## Fourier coefficients from the (110) shell of a bcc metal at Γ

Consider a model of sodium: a bcc crystal with one atom per primitive cell, cubic lattice parameter $a$, and electrons of free mass $m$ in a real local potential $V(\mathbf r)$ with the full cubic symmetry about each atom. Spin is left out. The Hamiltonian is restricted to the twelve plane waves with

$$\mathbf G=\frac{2\pi}{a}\mathbf n,\qquad \mathbf n=(\pm1,\pm1,0),\ (0,\pm1,\pm1),\ (\pm1,0,\pm1),$$

and the cell average of $V$ is the zero of energy.

### The problem

The following levels at Γ were made for the exercise. Labels follow the notation of Bouckaert, Smoluchowski and Wigner.

| Level | Degeneracy | Energy (eV) |
|---|---|---|
| $\Gamma_1$ | 1 | 18.31 |
| $\Gamma_{12}$ | 2 | 16.51 |
| $\Gamma_{25'}$ | 3 | 16.64 |
| $\Gamma_{15}$ | 3 | 17.15 |
| $\Gamma_{25}$ | 3 | 16.48 |

The errors of the five energies are independent, with zero mean and standard deviation $\sigma=$ 0.01 eV, rounding included. Find the Fourier coefficients of the potential that couple the twelve waves, the lattice parameter, and their standard errors.

### Reduction of the shell

Let a space-group operation act as $\{R|\mathbf t\}\psi(\mathbf r)=\psi(R^{-1}(\mathbf r-\mathbf t))$. A plane wave of wavevector $\mathbf q=\mathbf k+\mathbf G$ becomes

$$\{R|\mathbf t\}\,e^{i\mathbf q\cdot\mathbf r}=e^{-i(R\mathbf q)\cdot\mathbf t}\,e^{i(R\mathbf q)\cdot\mathbf r}.$$

A wave contributes to the trace if $R\mathbf q=\mathbf q$, so the character on a shell is

$$\chi(\{R|\mathbf t\})=\sum_{R\mathbf q=\mathbf q}e^{-i\mathbf q\cdot\mathbf t}.$$

In this crystal $\mathbf t$ is a lattice vector, and at Γ $\mathbf q=\mathbf G$. Every phase factor is then 1, and $\chi$ counts the waves left fixed. Of the 48 point operations, those with nonzero character are the following:

| Class | Number of operations | $\chi$ | $\Gamma_1$ | $\Gamma_{12}$ | $\Gamma_{25'}$ | $\Gamma_{15}$ | $\Gamma_{25}$ |
|---|---|---|---|---|---|---|---|
| identity | 1 | 12 | 1 | 2 | 3 | 3 | 3 |
| twofold rotation about $\langle110\rangle$ | 6 | 2 | 1 | 0 | 1 | −1 | 1 |
| reflection $z\to-z$ and equivalents | 3 | 4 | 1 | 2 | −1 | 1 | 1 |
| reflection $x\leftrightarrow y$ and equivalents | 6 | 2 | 1 | 0 | 1 | 1 | −1 |

For $\Gamma_{25'}$, for example, the multiplicity is $(36+12-12+12)/48=1$. The other four columns also give 1. Their dimensions add up to $1+2+3+3+3=12$, so the reduction is complete:

$$(110)\ \text{shell}=\Gamma_1+\Gamma_{12}+\Gamma_{25'}+\Gamma_{15}+\Gamma_{25}.$$

No representation occurs twice. By Schur's lemma, every Hamiltonian with the cubic symmetry is therefore a number on each of the five subspaces. The symmetrised combinations are $\sum_{\mathbf n}f(\mathbf n)e^{i\mathbf G\cdot\mathbf r}$, with one representative $f$ for each subspace listed below.

### Levels in terms of the potential

The matrix element between $\mathbf G$ and $\mathbf G'$ is $V_{\mathbf G-\mathbf G'}$. Inversion symmetry and the reality of $V(\mathbf r)$ make it real, and cubic symmetry makes it equal for equivalent differences. From $\mathbf n=(1,1,0)$ there are

- 4 waves at a difference of type (110),
- 2 at type (200),
- 4 at type (211),
- 1 at type (220).

Write the Hamiltonian as $H=E_0\mathbb 1+\sum_jV_jA_j$. The matrix $A_j$ has the entry 1 where two waves differ by a vector of type $j$, and 0 elsewhere. Applying $A_j$ to $f$ and reading the result at a wave where $f\neq0$ gives its eigenvalues:

| Level | $f(\mathbf n)$ | $A_{110}$ | $A_{200}$ | $A_{211}$ | $A_{220}$ |
|---|---|---|---|---|---|
| $\Gamma_1$ | $1$ | 4 | 2 | 4 | 1 |
| $\Gamma_{12}$ | $2n_z^2-n_x^2-n_y^2$ | −2 | 2 | −2 | 1 |
| $\Gamma_{25'}$ | $n_xn_y$ | 0 | −2 | 0 | 1 |
| $\Gamma_{15}$ | $n_x$ | 2 | 0 | −2 | −1 |
| $\Gamma_{25}$ | $n_x(n_y^2-n_z^2)$ | −2 | 0 | 2 | −1 |

Each row gives one level. The row of $\Gamma_{15}$, for instance, reads $E(\Gamma_{15})=E_0+2V_{110}-2V_{211}-V_{220}$.

### Inversion

Let $k_j$ be the number of waves at a difference of type $j$, and put $A_0=\mathbb 1$, $V_0'=E_0$, $k_0=1$. The matrices are symmetric and no two have a nonzero entry in the same place, so $\mathrm{tr}(A_iA_j)=12k_j\delta_{ij}$. Taking the trace of $A_jH$ over the five subspaces, with dimensions $d_s$ and eigenvalues $\lambda_{sj}$ of $A_j$, yields

$$V_j=\frac{1}{12k_j}\sum_s d_s\lambda_{sj}E_s ,$$

where $j=0$ gives $V_0'=E_0$. Written out,

$$\begin{aligned}
E_0&=\tfrac1{12}\left[E(\Gamma_1)+2E(\Gamma_{12})+3E(\Gamma_{25'})+3E(\Gamma_{15})+3E(\Gamma_{25})\right],\\
V_{110}&=\tfrac1{24}\left\{2[E(\Gamma_1)-E(\Gamma_{12})]+3[E(\Gamma_{15})-E(\Gamma_{25})]\right\},\\
V_{200}&=\tfrac1{12}\left[E(\Gamma_1)+2E(\Gamma_{12})-3E(\Gamma_{25'})\right],\\
V_{211}&=\tfrac1{24}\left\{2[E(\Gamma_1)-E(\Gamma_{12})]-3[E(\Gamma_{15})-E(\Gamma_{25})]\right\},\\
V_{220}&=\tfrac1{12}\left[E(\Gamma_1)+2E(\Gamma_{12})+3E(\Gamma_{25'})-3E(\Gamma_{15})-3E(\Gamma_{25})\right].
\end{aligned}$$

Because the average potential is zero, $E_0$ is the kinetic energy of one wave. With $|\mathbf G|^2=2(2\pi/a)^2$,

$$E_0=\frac{\hbar^2|\mathbf G|^2}{2m}=\frac{h^2}{ma^2},\qquad a=\frac{h}{\sqrt{mE_0}} .$$

### Propagation of errors

The inversion is linear in the energies. For independent errors of equal variance,

$$\mathrm{Var}(V_j)=\frac{\sigma^2}{144k_j^2}\sum_s d_s^2\lambda_{sj}^2 .$$

The sums give the standard errors

$$\sigma_{110}=\sigma_{211}=\frac{\sqrt{26}}{24}\sigma,\qquad
\sigma_{200}=\frac{\sqrt{14}}{12}\sigma,\qquad
\sigma_{220}=\sigma_{E_0}=\frac{\sqrt{32}}{12}\sigma .$$

To first order in the error of $E_0$, the relation $a\propto E_0^{-1/2}$ gives $\sigma_a=a\,\sigma_{E_0}/(2E_0)$.

The estimates of $V_{110}$ and $V_{211}$ use the same four levels, and their errors are correlated:

$$\mathrm{Cov}(V_{110},V_{211})=\frac{4+4-9-9}{24^2}\sigma^2=-\frac{5}{288}\sigma^2 .$$

Dividing by $\sigma_{110}\sigma_{211}$ gives a correlation coefficient of $-5/13$.

An error common to all five levels behaves differently. The weights in each of the four coefficients $V_{110}$ to $V_{220}$ add up to zero, while those in $E_0$ add up to one. A shift of the energy zero therefore enters $E_0$, and through it $a$, but leaves the four coefficients unchanged.

### Result

| Parameter | Estimate | Standard error |
|---|---|---|
| $E_0$ (eV) | 16.8450 | 0.0047 |
| $V_{110}$ (eV) | 0.2337 | 0.0021 |
| $V_{200}$ (eV) | 0.1175 | 0.0031 |
| $V_{211}$ (eV) | 0.0663 | 0.0021 |
| $V_{220}$ (eV) | 0.0300 | 0.0047 |
| $a$ (Å) | 4.2259 | 0.0006 |

The smallest coefficient, $V_{220}$, exceeds five times its standard error, so the data determine its sign at that level.

The symmetry labels are part of the data. Exchanging the labels $\Gamma_{15}$ and $\Gamma_{25}$ reverses the second bracket in the formulas for $V_{110}$ and $V_{211}$. It thus exchanges these two coefficients and leaves $E_0$, $V_{200}$ and $V_{220}$ as they were. Both parameter sets give the same energies with the same degeneracies, and the labels decide between them.

The energy of each of the five levels is plotted against the difference $V_{110}-V_{211}$, with $E_0$, $V_{200}$, $V_{220}$ and the sum $V_{110}+V_{211}=$ 0.3000 eV held at their estimates. Only $\Gamma_{15}$ and $\Gamma_{25}$ move, and they cross where the two coefficients are equal. At the two marked differences, 0.1675 eV and -0.1675 eV, the same energies occur with these two labels exchanged.

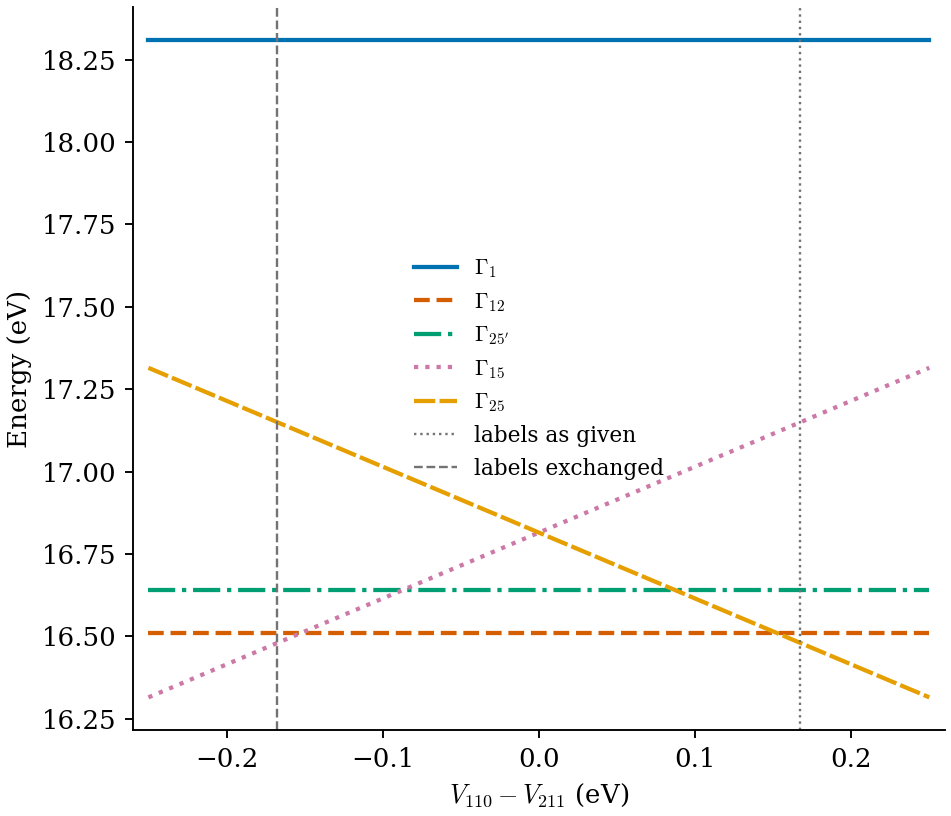

Five levels determine five parameters, $E_0$ and the four coefficients, with no residual left over. The reproduction of the data by the fitted parameters is therefore no test of the twelve-wave model.